\section{Model, conventions and result}

A model point defect in a semiconductor has site symmetry $D_{2d}$. Light takes it from a non-degenerate electronic state of symmetry $A_1$ to an orbital doublet of symmetry $E$ with real components $|x\rangle$ and $|y\rangle$. The symmetric square of $E$ contains $A_1$, $B_1$ and $B_2$, so vibrations of these three symmetries couple to the doublet at first order.

A finite number of modes is kept. Mode $i$ has frequency $\omega_i$, ladder operators $a_i,a_i^\dagger$ and the dimensionless coordinate $Q_i=(a_i+a_i^\dagger)/\sqrt2$. In the diabatic basis $|x\rangle,|y\rangle$, which does not depend on $Q$, the Hamiltonian of the doublet is
\begin{equation}
H=E_v+H_0+V,\qquad H_0=\sum_i\hbar\omega_i a_i^\dagger a_i,\qquad V=\sum_i M_iQ_i .
\label{eq:H}
\end{equation}
The electronic matrices are
\begin{equation}
M_i=\kappa_i\mathbf 1\ (a_1),\qquad M_i=\kappa_i\sigma_z\ (b_1),\qquad M_i=\lambda_i\sigma_x\ (b_2).
\label{eq:M}
\end{equation}
The constants $\kappa_i$ and $\lambda_i$ are energies. With $k_i$ standing for $\kappa_i$ or $\lambda_i$, each matrix obeys $M_i^2=k_i^2\mathbf 1$.

The initial electronic state has a harmonic surface with its minimum at $Q=0$ and the same frequencies. Its vibrational ground level is the zero of energy. The zero-point energies of the two electronic states are then equal and drop out of (\ref{eq:H}), and $E_v$ is the vertical energy, the electronic energy difference at $Q=0$.

The eigenvalues of the potential matrix differ by $2\sqrt{Z^2+X^2}$, where $Z$ is the sum of $\kappa_iQ_i$ over the $b_1$ modes and $X$ the sum of $\lambda_iQ_i$ over the $b_2$ modes. They meet at $Z=X=0$, a conical intersection, and the initial packet is centred there. The matrix $V$ is smooth at this point, so the packet can be treated without the adiabatic surfaces.

At zero temperature, and with a transition dipole that does not depend on $Q$ (Condon approximation), the light prepares
\begin{equation}
|\psi_0\rangle=|c\rangle|0\rangle,\qquad \langle c|c\rangle=1,
\label{eq:psi0}
\end{equation}
where $|0\rangle$ is the vibrational vacuum. For linear polarisation $c$ is a real combination of $x$ and $y$. Let $\psi(t)=e^{-iHt/\hbar}\psi_0$ and $C(t)=\langle\psi_0|\psi(t)\rangle$. The spectrum, normalised to unit area, is
\begin{equation}
I(E)=\frac1{2\pi\hbar}\int_{-\infty}^{\infty}C(t)\,e^{iEt/\hbar}\,dt .
\label{eq:I}
\end{equation}
For real $\psi_0$ and real symmetric $H$,
\begin{equation}
C(2t)=\langle\psi(t)^*|\psi(t)\rangle .
\label{eq:double}
\end{equation}
The centroid and the variance of the band are
\begin{equation}
\bar E=E_v,\qquad \sigma^2=\sum_i\frac{\kappa_i^2}{2}+\sum_j\frac{\lambda_j^2}{2}.
\label{eq:moments}
\end{equation}
The sums run over the modes with a $\kappa$ and with a $\lambda$ respectively. The third central moment follows with the same effort:
\begin{equation}
\mu_3=\frac12\sum_i\hbar\omega_i k_i^2 .
\label{eq:mu3}
\end{equation}

The excitation is a weak resonant drive $g\,e^{-iEt/\hbar}|\psi_0\rangle\langle i|$ plus its Hermitian conjugate. Here $|i\rangle$ is the initial level, $E$ the photon energy and $g$ a real coupling energy. In both derivations $I(E)$ is defined by the transition rate
\begin{equation}
\Gamma(E)=\frac{2\pi}{\hbar}\,g^2 I(E).
\label{eq:rate}
\end{equation}

\section{First derivation: sum over eigenstates}

\subsection{From lines to the autocorrelation function}

The operator $H_0$ has a discrete spectrum with finite degeneracies. Each $Q_i$ is bounded relative to $H_0$ with relative bound zero, so $H$ is self-adjoint and also has a discrete spectrum. Let $H|n\rangle=E_n|n\rangle$ with a complete orthonormal set $|n\rangle$. Fermi's golden rule gives the rate (\ref{eq:rate}) with
\begin{equation}
I(E)=\sum_n p_n\,\delta(E-E_n),\qquad p_n=|\langle n|\psi_0\rangle|^2 .
\label{eq:sticks}
\end{equation}
Completeness gives $\sum_n p_n=1$. Inserting the same set into $C(t)$ yields
\begin{equation}
C(t)=\sum_n p_n\,e^{-iE_nt/\hbar}.
\label{eq:Csum}
\end{equation}
Multiply by $e^{iEt/\hbar}$ and integrate over $t$. Each term gives $2\pi\hbar\,\delta(E-E_n)$, and division by $2\pi\hbar$ turns the sum into (\ref{eq:sticks}). This proves (\ref{eq:I}).

The weights $p_n$ are real, so $C(-t)=C(t)^*$ and positive times suffice:
\begin{equation}
I(E)=\frac1{\pi\hbar}\,\mathrm{Re}\int_0^\infty C(t)\,e^{iEt/\hbar}\,dt .
\end{equation}

\subsection{Doubling the time}

The eigenvectors of a real symmetric $H$ can be chosen real, also inside a degenerate level. For real $\psi_0$ the amplitudes $c_n=\langle n|\psi_0\rangle$ are then real. The packet $\psi(t)$ has coefficients $c_ne^{-iE_nt/\hbar}$, and $\psi(t)^*$ has coefficients $c_ne^{+iE_nt/\hbar}$. The scalar product conjugates its left factor once more, which gives
\begin{equation}
\langle\psi(t)^*|\psi(t)\rangle=\sum_n c_n^2\,e^{-2iE_nt/\hbar}=C(2t).
\end{equation}

\subsection{Moments}

From (\ref{eq:sticks}) the moments about $E_v$ are expectation values in the initial packet:
\begin{equation}
\mu_k=\int(E-E_v)^kI(E)\,dE=\langle\psi_0|(H-E_v)^k|\psi_0\rangle .
\label{eq:muk}
\end{equation}
They are finite, because $H$ maps a vector with finitely many phonons to another such vector.

Apply $H-E_v$ once. The vacuum obeys $H_0|0\rangle=0$ and $Q_i|0\rangle=|1_i\rangle/\sqrt2$, where $|1_i\rangle$ has one quantum in mode $i$. Hence
\begin{equation}
|\phi\rangle\equiv(H-E_v)|\psi_0\rangle=\frac1{\sqrt2}\sum_i M_i|c\rangle|1_i\rangle .
\label{eq:phi}
\end{equation}
This vector contains one-phonon states and no vacuum component. Therefore $\mu_1=\langle\psi_0|\phi\rangle=0$, and the centroid is $E_v$.

The second moment is the squared norm of $\phi$. States with the quantum in different modes are orthogonal, so
\begin{equation}
\sigma^2=\langle\phi|\phi\rangle=\frac12\sum_i\langle c|M_i^2|c\rangle=\frac12\sum_i k_i^2 .
\end{equation}
This is (\ref{eq:moments}). The direction of $c$ has dropped out because $M_i^2$ is a multiple of the unit matrix.

The third moment is $\langle\phi|H_0+V|\phi\rangle$. Each term of $V$ changes the phonon number by one, so its expectation value in a one-phonon vector vanishes. The remaining part gives each squared component a factor $\hbar\omega_i$, and (\ref{eq:mu3}) follows.

\section{Second derivation: a driven packet and its short-time expansion}

\subsection{The rate without eigenstates}

Start the drive at time zero and stop it at $T$. To first order in $g$ the packet on the doublet is a sum of pieces, each created at a time $t$ and then propagated to $T$:
\begin{equation}
|\psi^{(1)}(T)\rangle=-\frac{ig}{\hbar}\int_0^T e^{-iH(T-t)/\hbar}\,e^{-iEt/\hbar}|\psi_0\rangle\,dt .
\end{equation}
Its squared norm is the transition probability. Let $t'$ be the creation time in the bra and put $s=t'-t$. The two propagators combine to $e^{-iHs/\hbar}$, and the phases of the drive combine to $e^{iEs/\hbar}$. A given $s$ occurs over a range of length $T-|s|$, so
\begin{equation}
\frac{\|\psi^{(1)}(T)\|^2}{T}=\frac{g^2}{\hbar^2}\int_{-T}^{T}\left(1-\frac{|s|}{T}\right)C(s)\,e^{iEs/\hbar}\,ds .
\label{eq:window}
\end{equation}

The limit of large $T$ is taken after integration over $E$ with a smooth, rapidly decreasing function. That integration makes the integrand decrease rapidly in $s$. Since $|C(s)|\le1$, dominated convergence allows the bracket to be replaced by one. The long-time rate is
\begin{equation}
\Gamma(E)=\frac{g^2}{\hbar^2}\int_{-\infty}^{\infty}C(s)\,e^{iEs/\hbar}\,ds ,
\end{equation}
and comparison with (\ref{eq:rate}) gives (\ref{eq:I}).

The left side of (\ref{eq:window}) is non-negative, hence so is the limit. The function $C$ is continuous and, as an expectation value of a unitary group, positive definite. Bochner's theorem then gives the inverse relation with a positive measure:
\begin{equation}
C(t)=\int I(E)\,e^{-iEt/\hbar}\,dE,\qquad \int I(E)\,dE=C(0)=1 .
\label{eq:inverse}
\end{equation}

\subsection{Doubling the time by time reversal}

Let $K$ be complex conjugation in the basis $|x\rangle,|y\rangle$ and the coordinates $Q$. It is antiunitary, and a real $H$ obeys $KHK=H$. Since $K$ also changes $i$ to $-i$,
\begin{equation}
K\,e^{-iHt/\hbar}\,K=e^{+iHt/\hbar}.
\end{equation}
With $K\psi_0=\psi_0$ the conjugated packet is $\psi(t)^*=e^{iHt/\hbar}\psi_0$, the initial packet propagated backwards. Its overlap with the forward packet spans the interval $2t$:
\begin{equation}
\langle\psi(t)^*|\psi(t)\rangle=\langle\psi_0|e^{-iHt/\hbar}e^{-iHt/\hbar}|\psi_0\rangle=C(2t).
\end{equation}

\subsection{Moments from the short-time expansion}

Define $V_I(t)=e^{iH_0t/\hbar}Ve^{-iH_0t/\hbar}$ and let $U_I(t,t')$ be the interaction-picture propagator. Because $H_0\psi_0=0$,
\begin{equation}
C(t)=e^{-iE_vt/\hbar}\,\langle\psi_0|U_I(t,0)|\psi_0\rangle .
\end{equation}
The propagator satisfies
\begin{equation}
U_I(t,0)=1-\frac i\hbar\int_0^tU_I(t,t_1)\,V_I(t_1)\,dt_1 .
\end{equation}
Iterate this identity until four factors $V_I$ act on $\psi_0$ in the remainder. Four such factors give a vector with at most four phonons and a bounded norm, and the propagator to their left is unitary. The remainder is therefore of order $t^4$.

The terms with one and three factors $V_I$ vanish, since an odd number of coordinates has no vacuum expectation value. The term with two factors needs the vacuum correlation function
\begin{equation}
\langle0|Q_i(t_1)Q_j(t_2)|0\rangle=\frac{\delta_{ij}}2\,e^{-i\omega_i(t_1-t_2)} .
\label{eq:QQ}
\end{equation}
The electronic matrices commute with $H_0$ and carry no time dependence, so they contribute $\langle c|M_i^2|c\rangle=k_i^2$. Hence
\begin{equation}
e^{iE_vt/\hbar}C(t)=1-\sum_i\frac{k_i^2}{2\hbar^2}\,J_i(t)+O(t^4),
\label{eq:short}
\end{equation}
with
\begin{equation}
J_i(t)=\int_0^tdt_1\int_0^{t_1}dt_2\,e^{-i\omega_i(t_1-t_2)}=\frac{1-i\omega_it-e^{-i\omega_it}}{\omega_i^2}.
\label{eq:J}
\end{equation}
Expansion of the exponential gives $J_i=t^2/2-i\omega_it^3/6+O(t^4)$.

The spectrum enters through (\ref{eq:inverse}). The vector $H^2\psi_0$ has finite norm, so $C$ is four times continuously differentiable. The positive measure $I$ then has finite moments up to the fourth, and
\begin{equation}
e^{iE_vt/\hbar}C(t)=1-\frac{i\mu_1t}{\hbar}-\frac{\mu_2t^2}{2\hbar^2}+\frac{i\mu_3t^3}{6\hbar^3}+O(t^4).
\label{eq:taylor}
\end{equation}
Compare the powers of $t$ in (\ref{eq:short}) and (\ref{eq:taylor}). The linear term is absent, so $\mu_1=0$ and the centroid is $E_v$. The quadratic terms give $\mu_2=\sum_ik_i^2/2$, which is the variance in (\ref{eq:moments}). The cubic terms give $\mu_3=\sum_i\hbar\omega_ik_i^2/2$, which is (\ref{eq:mu3}).

\section{What each route assumes}

Both routes use a weak resonant drive, the Condon approximation, zero temperature, finitely many harmonic modes, equal frequencies in the two electronic states and linear coupling.

The first route takes the golden rule as given and needs a complete set of eigenvectors of $H$. Its doubling formula needs these vectors and $\psi_0$ to be real. Its moments need the action of $H$ on $\psi_0$ and no eigenvalue.

The second route derives the rate from the driven packet and uses no eigenvector of $H$. It needs the long-time limit in the smoothed sense, Bochner's theorem for the inverse transform, and the bounded remainder of the short-time expansion. Its doubling formula needs the antiunitary symmetry $K$ of both $H$ and $\psi_0$.

Two changes of the premises show what they do.

\textbf{Complex initial state.} For circular polarisation $c=(1,i)/\sqrt2$. At $t=0$ the right side of (\ref{eq:double}) is $c_x^2+c_y^2=0$, while $C(0)=1$. The doubling formula fails. The moments (\ref{eq:moments}) remain, because their derivations use only $\langle c|c\rangle=1$ and $M_i^2=k_i^2\mathbf 1$.

\textbf{Changed curvature.} Add $\gamma Q^2/2$ to the doublet for one mode. In the vacuum $\langle Q^2\rangle=1/2$ and $\langle Q^4\rangle=3/4$. The centroid moves to $E_v+\gamma/4$ and the variance grows by $\gamma^2/8$. The cross term with the linear coupling is odd in $Q$ and vanishes.

\section{Where the conical intersection enters}

The variance is a sum of separate contributions of the modes. The fourth moment $\mu_4$ also contains a term that is present only when $b_1$ and $b_2$ modes both couple. By (\ref{eq:phi}) $\mu_4$ is the squared norm of $(H_0+V)\phi$. The vector $H_0\phi$ has one phonon and $V\phi$ has none or two, so they are orthogonal and
\begin{equation}
\mu_4=\frac12\sum_ik_i^2(\hbar\omega_i)^2+\langle\psi_0|V^4|\psi_0\rangle .
\end{equation}
Write $V=A+Z\sigma_z+X\sigma_x$, where $A$ is the sum of $\kappa_iQ_i$ over the $a_1$ modes. The squares obey $(Z\sigma_z+X\sigma_x)^2=Z^2+X^2$. After removal of terms odd in $A$,
\begin{equation}
\langle V^4\rangle=\langle A^4\rangle+6\langle A^2\rangle\langle Z^2+X^2\rangle+\langle(Z^2+X^2)^2\rangle .
\end{equation}
If all matrices were unit matrices, the vacuum average would be the Gaussian value $3\sigma^4$. That value contains $6\langle Z^2\rangle\langle X^2\rangle$ where the doublet has $2\langle Z^2\rangle\langle X^2\rangle$. With $\langle Z^2\rangle=\sum_{b_1}\kappa_i^2/2$ and $\langle X^2\rangle=\sum_{b_2}\lambda_j^2/2$ the result is
\begin{equation}
\mu_4=3\sigma^4+\frac12\sum_ik_i^2(\hbar\omega_i)^2-\Big(\sum_{b_1}\kappa_i^2\Big)\Big(\sum_{b_2}\lambda_j^2\Big).
\label{eq:mu4}
\end{equation}
The last term exists because $\sigma_z$ and $\sigma_x$ do not commute.

\section{A band with numbers}

The model defect has an assumed vertical energy of 1.2~eV and one mode of each symmetry, with these assumed parameters:

\begin{center}
\begin{tabular}{lcc}
mode & $\hbar\omega$ (meV) & $\kappa$ or $\lambda$ (meV)\\
$a_1$ & 40 & 50\\
$b_1$ & 30 & 40\\
$b_2$ & 50 & 45
\end{tabular}
\end{center}

The centroid lies at 1.2~eV. Equation (\ref{eq:moments}) gives a standard deviation $\sigma=$ 55.3~meV, and the $b_2$ mode supplies a fraction 0.331 of the variance. The skewness $\mu_3/\sigma^3$ is 0.735. From (\ref{eq:mu4}) the ratio $\mu_4/\sigma^4$ is 3.21, and it would be 3.56 without the last term.

With and without the last term of (\ref{eq:mu4}), the ratio $\mu_4/\sigma^4$ is plotted against the coupling $\lambda$ of the $b_2$ mode, with all other parameters held at their values in the table. The curves start together at $\lambda=0$ and separate as soon as both $b_1$ and $b_2$ modes couple. The full ratio falls below the Gaussian value 3 at $\lambda=$ 88.2~meV, whereas the ratio without the term stays above it.

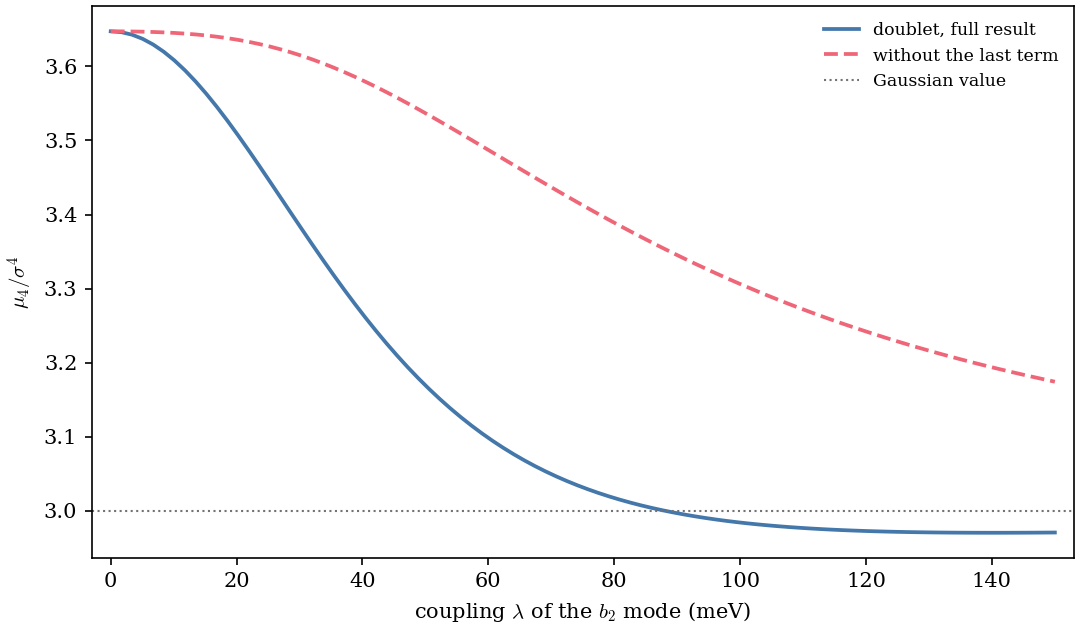

By (\ref{eq:taylor}) the survival probability starts as $|C(t)|^2=1-(\sigma t/\hbar)^2+O(t^4)$. Its time scale $\hbar/\sigma$ is 11.9~fs.

A finite record of $C$ broadens the lines. With the triangular window of (\ref{eq:window}) a line at $E_n$ becomes
\begin{equation}
p_n\,\frac{2\hbar\,\sin^2[(E-E_n)T/2\hbar]}{\pi T\,(E-E_n)^2},
\end{equation}
whose first zeros lie at $|E-E_n|=2\pi\hbar/T$. To place them one $b_1$ quantum away, $C$ is needed up to $T=$ 138~fs. By (\ref{eq:double}) the packet itself is propagated for half of this, 68.9~fs.

\textbf{Check with one $a_1$ mode.} Here the exact levels are $E_v-S\hbar\omega+n\hbar\omega$ with $S=\kappa^2/2(\hbar\omega)^2$, and the weights are $e^{-S}S^n/n!$. A Poisson distribution has mean, variance and third central moment $S$. The band therefore has centroid $E_v$, variance $S(\hbar\omega)^2=\kappa^2/2$ and $\mu_3=S(\hbar\omega)^3=\hbar\omega\kappa^2/2$, as derived above.

\textbf{Split components.} Let a static strain raise $|y\rangle$ by $\Delta$, and let the light prepare $|x\rangle$ at energy $E_v$. Equation (\ref{eq:phi}) is unchanged, so the centroid and the variance are unchanged too. The $b_2$ part of $\phi$ lies on $|y\rangle$, and the third moment grows by $\Delta\sum_j\lambda_j^2/2$. For an assumed $\Delta=$ 100~meV the skewness becomes 1.33. If the light prepares $c_x|x\rangle+c_y|y\rangle$ instead, $\phi$ taken about the new centroid $E_v+c_y^2\Delta$ gains a vacuum component of squared norm $c_x^2c_y^2\Delta^2$, and this term is added to the variance.